# Rutherford cross sections and primary recoils from backscattering data

## Statement

A projectile (mass $m_1$, charge $Z_1e$, energy $E_0$) meets a free nucleus at rest ($m_2$, $Z_2e$), with $\mu=m_1/m_2<1$. Motion is classical and nonrelativistic in the unscreened potential $k/r$, where $k=Z_1Z_2e^2/4\pi\varepsilon_0>0$. The centre-of-mass energy is $E=E_0/(1+\mu)$. Impact parameter $b$ and centre-of-mass angle $\theta$ obey

$$b=\frac{k}{2E}\cot\frac\theta2,\qquad \frac{d\sigma}{d\Omega}=\frac{(k/4E)^2}{\sin^4(\theta/2)}.\tag{1}$$

At laboratory angle $\theta_L$, with $c=\cos\theta_L$ and $s=\sqrt{1-\mu^2\sin^2\theta_L}$,

$$\sigma_L\equiv\frac{d\sigma}{d\Omega_L}=\left(\frac{k}{2E_0}\right)^2\frac{(c+s)^2}{s\sin^4\theta_L}.\tag{2}$$

The recoil energy $T$ has the cross section

$$\frac{d\sigma}{dT}=\frac{\pi k^2\mu}{E_0T^2},\qquad 0<T\le T_m=\frac{4\mu E_0}{(1+\mu)^2}.\tag{3}$$

## Inverse problem

Protons of 100 keV strike a germanium film ($Z_2$ = 32) at normal incidence. The model assumes one nuclear mass, single scattering and no other energy loss. The data are made for the exercise:

| Quantity | Value |
|---|---|
| Detector angle $\theta_L$ | 150° |
| Scattered energy $E_1$ | 94.96 ± 0.05 keV |
| Counts $C$ (Poisson) | 6710 |
| Incident protons $N_p$ | 10¹³ |
| Detector solid angle $\Delta\Omega$ | 0.002 sr |
| Relative uncertainty $f$ of $N_p\Delta\Omega$ | 2 % |

Find $m_2$, the areal density $n$, and the number $P$ of primary recoils per proton above an assumed threshold $T_d$ = 20 eV.

**Solution.** With $K=E_1/E_0$, $D=1+K-2c\sqrt K$ and $Y=C/(N_p\Delta\Omega)$,

$$\mu=\frac{1-K}{D},\qquad n=\frac{Y}{\sigma_L},\qquad P=\frac{n\pi k^2\mu}{E_0}\left(\frac1{T_d}-\frac1{T_m}\right).\tag{4}$$

Here $\sigma_L$ = 1.52 × 10⁻²² cm²/sr and $T_m$ = 5.39 keV. The model's results, with standard uncertainties, are:

| Result | Value | Relative uncertainty |
|---|---|---|
| $m_2$ | 72.7 amu | 1.0 % |
| $n$ | 2.20 × 10¹⁵ cm⁻² | 2.3 % |
| $P$ | 0.00101 | 2.6 % |

Since $n\propto k^{-2}$, the inferred $P$ is independent of $Z_2$.

## Proof

**Angle.** Let $m$ be the reduced mass, $v$ the incident speed and $\phi$ the polar angle from the orbit's symmetry axis. Angular momentum conservation gives $dt=r^2d\phi/(vb)$, so the momentum transfer is

$$q=2mv\sin\frac\theta2=\frac{k}{vb}\int_{-(\pi-\theta)/2}^{(\pi-\theta)/2}\cos\phi\,d\phi=\frac{2k}{vb}\cos\frac\theta2.$$

With $E=mv^2/2$ and $d\sigma/d\Omega=(b/\sin\theta)\,|db/d\theta|$, this yields (1).

**Laboratory frame.** Adding the centre-of-mass velocity gives $\tan\theta_L=\sin\theta/(\cos\theta+\mu)$, hence $\theta=\theta_L+\arcsin(\mu\sin\theta_L)$ for $\mu<1$. Then

$$\frac{d\Omega}{d\Omega_L}=\frac{(s+\mu c)^2}{s},\qquad 2\sin^2\frac\theta2=\frac{(1+\mu)(s+\mu c)\sin^2\theta_L}{s+c},$$

which turn (1) into (2).

**Energy transfer.** Since $T=q^2/2m_2=T_m\sin^2(\theta/2)$, we have $|d\Omega|=4\pi\,dT/T_m$, and (1) becomes (3).

**Inversion.** Momentum conservation gives $q^2=2m_1E_0D$, and energy conservation gives $q^2/2m_2=E_0(1-K)$; together they fix $\mu$. With $\sigma_L$ taken constant across the detector and every arriving proton counted, $Y=n\sigma_L$. Integrating (3) from $T_d$ to $T_m$ completes (4).

## Propagation of errors

Treat $E_0$, $\theta_L$ and $T_d$ as error-free. Logarithmic differentiation of (2) and (4) gives

$$A=-\frac{\partial\ln\mu}{\partial\ln K}=\frac K{1-K}+\frac{K-c\sqrt K}{D},$$

$$B=\frac{\partial\ln\sigma_L}{\partial\ln\mu}=-\frac{\mu^2\sin^2\theta_L\,(s-c)}{s^2(s+c)},$$

$$G=\frac{\partial\ln(P/n)}{\partial\ln\mu}=1+\frac{1-\mu}{1+\mu}\,\frac{T_d}{T_m-T_d}.$$

To first order, the chain rule gives

$$\delta\ln m_2=A\,\delta\ln K,\qquad \delta\ln n=\delta\ln Y+AB\,\delta\ln K,$$

$$\delta\ln P=\delta\ln Y+A(B-G)\,\delta\ln K.$$

Here $A$ = 19.3, $B$ = −6.7 × 10⁻⁴ and $G$ = 1.004. The data errors are taken as independent, so they add in quadrature. The relative uncertainties are 0.053 % for $K$ and $\sqrt{1/C+f^2}$ = 2.3 % for $Y$, which give the tabulated values.

The mass thus carries the relative energy error multiplied by $A$. In $n$, the energy term is less than a hundredth of the yield term.

The uncertainty of $m_2$ climbs steeply as $E_1$ approaches $E_0$, that is, for heavier nuclei, because $A$ grows roughly as $1/(1-K)$. The plot shows the three relative uncertainties against $E_1$ at $E_0$ = 100 keV and $\theta_L$ = 150°, with the energy error held at 0.05 keV and the yield error at 2.3 %. The curve for $n$ stays at the yield error, while that for $P$ rises above it as the energy term grows, the two terms becoming equal near $E_1$ = 98 keV.

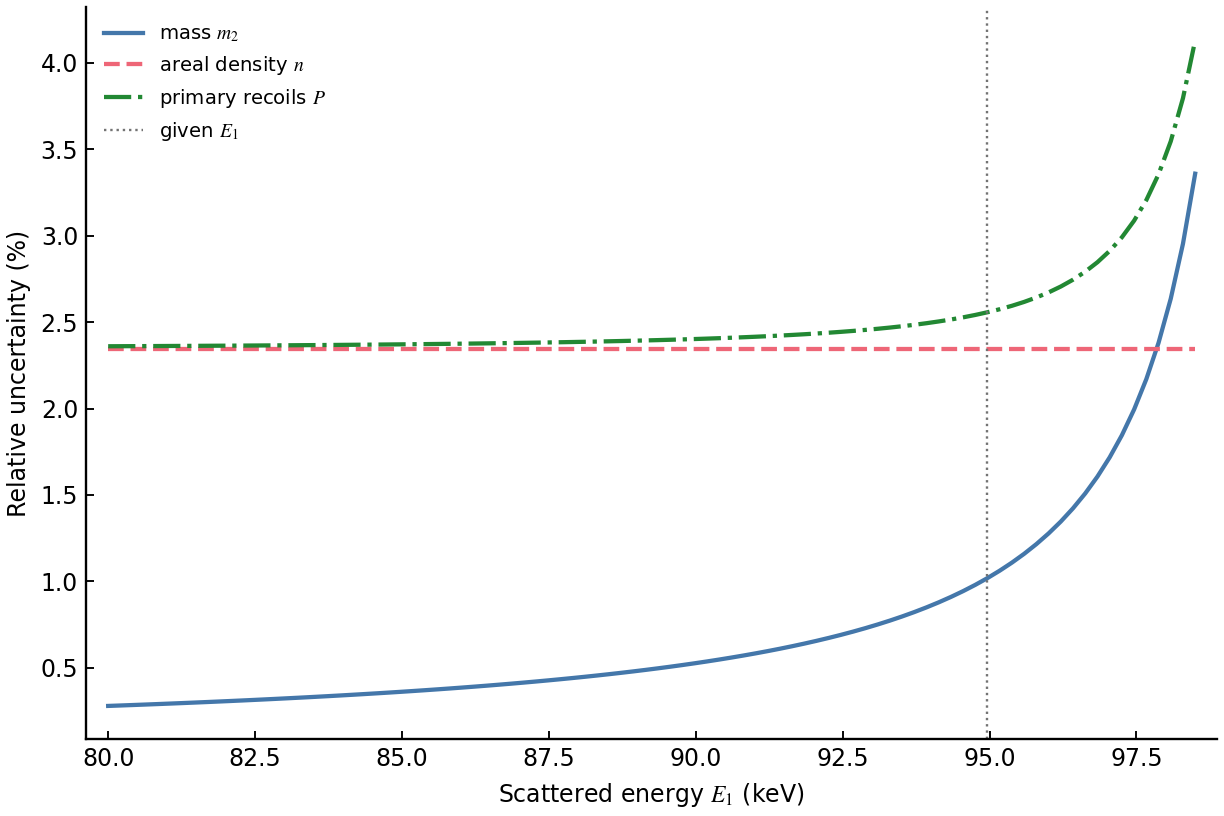

